# Appendix: Decay of a thermal grating in the gray Boltzmann equation

**Conventions.** Heat carriers of one speed $v$ and one relaxation time $\tau$ fill an infinite isotropic medium; $\Lambda=v\tau$ is their mean free path. All fields vary along $z$, and $\mu\in[-1,1]$ is the cosine of the angle between a carrier's velocity and the $z$ axis. The deviation from equilibrium is small, so the equation is linear. The function $g(z,\mu,t)$ is normalised so that its directional average

$$\langle g\rangle=\frac12\int_{-1}^{1}g\,d\mu$$

is the excess energy density $C\,\Delta T$, where $C$ is the carriers' heat capacity per volume. The heat flux along $z$ is then $v\langle\mu g\rangle$. A grating of period $\ell$ has wavenumber $q=2\pi/\ell$, and $x=q\Lambda>0$. A mode varies as $e^{iqz-\gamma t}$, so a positive real part of $\gamma$ means decay.

## Problem 1. From the transport equation to an eigenvalue problem

Carriers relax toward an isotropic distribution at the rate $1/\tau$. Find the relaxation target that conserves energy, and reduce the search for grating modes to one scalar condition.

**Solution.** With an isotropic target $g_0(z,t)$ the equation reads

$$\frac{\partial g}{\partial t}+v\mu\frac{\partial g}{\partial z}=\frac{g_0-g}{\tau}.$$

Averaging over $\mu$ gives the energy balance with the source $(g_0-\langle g\rangle)/\tau$. Scattering conserves energy when this source vanishes, hence $g_0=\langle g\rangle$.

Insert $g=h(\mu)\,e^{iqz-\gamma t}$ and multiply by $\tau$. With $s=1-\gamma\tau$,

$$(s+ix\mu)\,h(\mu)=\langle h\rangle .$$

Suppose first that $s+ix\mu$ has no zero for $\mu\in[-1,1]$. If $\langle h\rangle$ were zero, $h$ would vanish; so $\langle h\rangle\neq0$ and $h=\langle h\rangle/(s+ix\mu)$. Averaging this expression and dividing by $\langle h\rangle$ yields

$$L(s)=1,\qquad L(s)=\frac12\int_{-1}^{1}\frac{d\mu}{s+ix\mu}.$$

The excluded values form the segment $s=iy$ with $-x\le y\le x$. Problem 3 treats them.

## Problem 2. The isolated mode

Find every solution of $L(s)=1$ off the segment, complex ones included.

**Solution.** Write $s=a+ib$ with real $a$ and $b$. For $a\ne0$, separate the integrand into real and imaginary parts:

$$\frac{1}{s+ix\mu}=\frac{a-i(b+x\mu)}{a^2+(b+x\mu)^2}.$$

The imaginary part integrates to

$$\operatorname{Im}L=-\frac{1}{4x}\ln\frac{a^2+(b+x)^2}{a^2+(b-x)^2}.$$

It must vanish, which requires $(b+x)^2=(b-x)^2$ and therefore $b=0$. For $a=0$ and $|b|>x$ the integrand is purely imaginary, so $L$ cannot equal 1. Every solution is thus real, and for $s=a$

$$L(a)=\int_0^1\frac{a\,d\mu}{a^2+x^2\mu^2}=\frac1x\arctan\frac{x}{a},$$

with the principal value of the arctangent.

For $a<0$ this is negative and cannot equal 1. For $a>0$ the condition is $\arctan(x/a)=x$. The left side lies between 0 and $\pi/2$, so a solution exists if and only if $x<\pi/2$. It is $a=x\cot x$, and $\gamma=(1-a)/\tau$ gives

$$\boxed{\;\gamma=\frac{1-x\cot x}{\tau},\qquad 0<x<\frac{\pi}{2}\;}$$

In this range $\tan x>x$, so $0<x\cot x<1$ and $0<\gamma<1/\tau$. The mode decays more slowly than $e^{-t/\tau}$.

## Problem 3. The continuum and the threshold

Identify the part of the spectrum on the excluded segment. State what happens at $x=\pi/2$ and beyond, and express the threshold as a grating period.

**Solution.** On square-integrable functions of $\mu$, the amplitude obeys $\tau\,\partial_t h=-Ah$ with

$$Ah=(1+ix\mu)\,h-\langle h\rangle .$$

Multiplication by $1+ix\mu$ has the continuous spectrum $\{1+ix\mu:\,-1\le\mu\le1\}$. The average $\langle h\rangle$ is an operator of rank one, hence compact. By Weyl's theorem a compact perturbation leaves the essential spectrum unchanged. At every $x$ the continuum is therefore

$$\gamma=\frac1\tau+iqv\mu,\qquad -1\le\mu\le1 .$$

Its damping rate is $1/\tau$, and its frequencies $qv\mu$ are those of carriers streaming freely across the grating.

No square-integrable eigenfunction hides in the continuum. For $s=iy$ with $|y|\le x$, a nonzero average would give $h\propto1/(y+x\mu)$, whose square has a divergent integral. A zero average would give $h=0$ almost everywhere.

As $x$ rises to $\pi/2$, $x\cot x$ falls to zero and $\gamma$ reaches $1/\tau$: the isolated mode meets the continuum at $\mu=0$. For $x\ge\pi/2$ the spectrum consists of the continuum alone.

The boxed expression stays finite for $\pi/2<x<\pi$, but there it is no eigenvalue. Its $s=x\cot x$ is negative, the principal arctangent of $\tan x$ is $x-\pi$, and so $L=1-\pi/x\neq1$.

Since $x=2\pi\Lambda/\ell$, the condition $x<\pi/2$ is equivalent to

$$\ell>4\Lambda .$$

## Problem 4. Comparison with Fourier's law

Find the conductivity of the gray medium, and compare $\gamma$ with the decay rate that Fourier's law assigns to the same grating.

**Solution.** Take a steady energy density $e(z)$ with constant slope $e'$. The function $g=e-\Lambda\mu e'$ has the average $e$ and satisfies the transport equation: its left side is $v\mu e'$, and its right side is $\Lambda\mu e'/\tau$, which is the same. The flux is

$$v\langle\mu g\rangle=-v\Lambda\langle\mu^2\rangle e'=-\frac{v\Lambda}{3}\,e' .$$

The diffusivity is therefore $D=v\Lambda/3$ and the conductivity is $\kappa=CD=Cv\Lambda/3$. Fourier's law with energy conservation gives the grating the rate

$$\gamma_F=Dq^2=\frac{x^2}{3\tau}.$$

The partial-fraction expansion of the cotangent reads

$$1-x\cot x=\sum_{n=1}^{\infty}\frac{2x^2}{n^2\pi^2-x^2}.$$

For $0<x<\pi/2$ each term exceeds $2x^2/(n^2\pi^2)$, and these smaller terms add up to $x^2/3$ because $\sum_n n^{-2}=\pi^2/6$. Hence $\gamma>\gamma_F$ throughout the range of the mode. For small $x$,

$$\gamma\tau=\frac{x^2}{3}+\frac{x^4}{45}+O(x^6),\qquad \frac{\gamma}{\gamma_F}=1+\frac{x^2}{15}+O(x^4),$$

so Fourier's rate is recovered as $x\to0$.

The lowest damping rate in the spectrum is compared with Fourier's rate $\gamma_F$ in the figure, both multiplied by $\tau$ and plotted against $x=q\Lambda$. Up to $x=\pi/2$ the lowest rate is that of the isolated mode, which leaves Fourier's parabola upward as $x$ grows. Beyond the threshold it stays at the continuum's value $1/\tau$, while Fourier's rate keeps rising and crosses it.

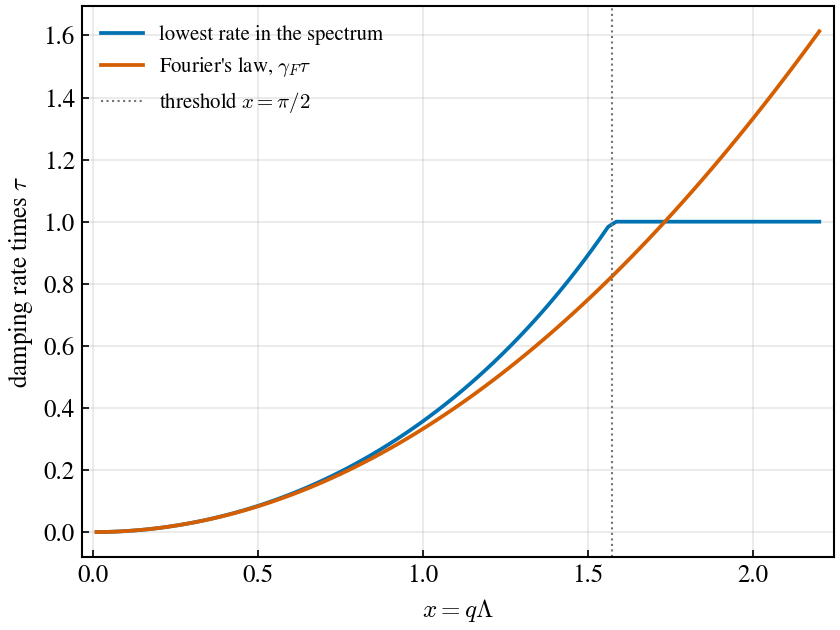

## Problem 5. How much of the signal is the mode?

At $t=0$ the grating is isotropic in direction, with $h(\mu,0)=1$. Find the normalised temperature amplitude $\theta=\langle h\rangle$ at later times for $x\neq\pi/2$.

**Solution.** Let $\sigma=t/\tau$, and take the Laplace transform in $\sigma$ with variable $p=s-1$. The transformed equation is

$$(s+ix\mu)\,\hat h=1+\hat\theta .$$

Division and averaging give $\hat\theta=L\,(1+\hat\theta)$, so

$$\hat\theta=\frac{L(s)}{1-L(s)},\qquad \theta(\sigma)=\frac{e^{-\sigma}}{2\pi i}\int\frac{L(s)}{1-L(s)}\,e^{s\sigma}\,ds ,$$

where the path runs upward to the right of all singularities. At large $|s|$ the transform falls as $1/s$. For $\sigma>0$ the path can therefore be closed on the left and contracted onto the pole and the segment.

*Pole.* It exists for $x<\pi/2$ and lies at $s_0=x\cot x$. From $L'(s)=-1/(s^2+x^2)$ the residue of $L/(1-L)$ is

$$-\frac{1}{L'(s_0)}=s_0^2+x^2=\frac{x^2}{\sin^2x}.$$

*Segment.* Put $s=ix\tanh w$ with real $w$. The limits of $L$ from the right ($+$) and from the left ($-$) are

$$L_\pm=\frac1x\left(\pm\frac{\pi}{2}-iw\right).$$

The jump of the transform follows as

$$\frac{L_+}{1-L_+}-\frac{L_-}{1-L_-}=\frac{L_+-L_-}{(1-L_+)(1-L_-)}=\frac{\pi x}{(x+iw)^2-\pi^2/4}.$$

With $ds=ix\,\operatorname{sech}^2w\,dw$, the contribution of the segment is

$$\theta_c(\sigma)=\frac{x^2}{2}\,e^{-\sigma}\int_{-\infty}^{\infty}\frac{e^{ix\sigma\tanh w}\,\operatorname{sech}^2w}{(x+iw)^2-\pi^2/4}\,dw .$$

The full amplitude is

$$\theta=\begin{cases}\dfrac{x^2}{\sin^2x}\,e^{-\gamma t}+\theta_c, & x<\pi/2,\\ \theta_c, & x>\pi/2.\end{cases}$$

The integrand's modulus is independent of $\sigma$ and integrable, so $|\theta_c|\le Ke^{-t/\tau}$ with a constant $K$ that depends on $x$. Below the threshold the ratio of $\theta_c$ to the mode falls at least as fast as $e^{-(x\cot x)\,t/\tau}$, and the mode governs late times.

The weight $x^2/\sin^2x$ exceeds 1. Since $\theta(0)=1$, the continuum starts with the negative value $1-x^2/\sin^2x$. Extrapolating the late exponential back to $t=0$ thus overshoots the initial amplitude.

## Problem 6. A one-micrometre grating in gray germanium

Apply the result to a gray model of germanium with a grating period of 1000 nm. Then repeat the test for an isolated mode at 300 nm.

**Solution.** The conductivity is the compiled value $\kappa=$ 58 W/(m K) for germanium (Ioffe Institute). Two parameters of the model are assumed: the heat capacity of the carriers, $C=$ 8 × 10⁵ J/(m³ K), and their speed, $v=$ 2000 m/s. The results below belong to this model.

Problem 4 gives the mean free path and the relaxation time:

$$\Lambda=\frac{3\kappa}{Cv}=109\ \text{nm},\qquad \tau=\frac{\Lambda}{v}=54.4\ \text{ps}.$$

The isolated mode requires a period above $4\Lambda=$ 435 nm. The longer grating meets this condition, with $x=2\pi\Lambda/\ell=$ 0.683. Its rate follows from

$$\gamma\tau=1-x\cot x=0.161,\qquad \gamma=2.96\ \text{ns}^{-1},\qquad \frac1\gamma=338\ \text{ps}.$$

Fourier's law with the same $\kappa$ and $C$ gives $\gamma_F=$ 2.86 ns⁻¹, and the ratio is $\gamma/\gamma_F=$ 1.033. Reading the late exponential as $Dq^2$ would overstate the model's diffusivity by this factor. The weight of the mode is $x^2/\sin^2x=$ 1.17.

The grating of 300 nm has $x=$ 2.28, above $\pi/2$. It has no isolated mode, and its whole signal is the continuum integral $\theta_c$. The formulas of Problem 5 give these amplitudes:

| $t/\tau$ | mode, 1000 nm | continuum, 1000 nm | total $\theta$, 1000 nm | total $\theta$, 300 nm |
|---|---|---|---|---|
| 1 | 0.997 | −0.0536 | 0.944 | 0.490 |
| 2 | 0.849 | −0.0144 | 0.835 | 0.0509 |
| 4 | 0.616 | −4.18 × 10⁻⁴ | 0.615 | 0.00136 |

At $t=4\tau$ the continuum part of the longer grating is below one hundredth of the mode part. At this time the signal of the model is the single exponential with rate $\gamma=(1-x\cot x)/\tau$ to within that fraction, and the bound of Problem 5 makes the ratio vanish as $t\to\infty$. For the shorter grating the same bound limits the entire signal to $Ke^{-t/\tau}$.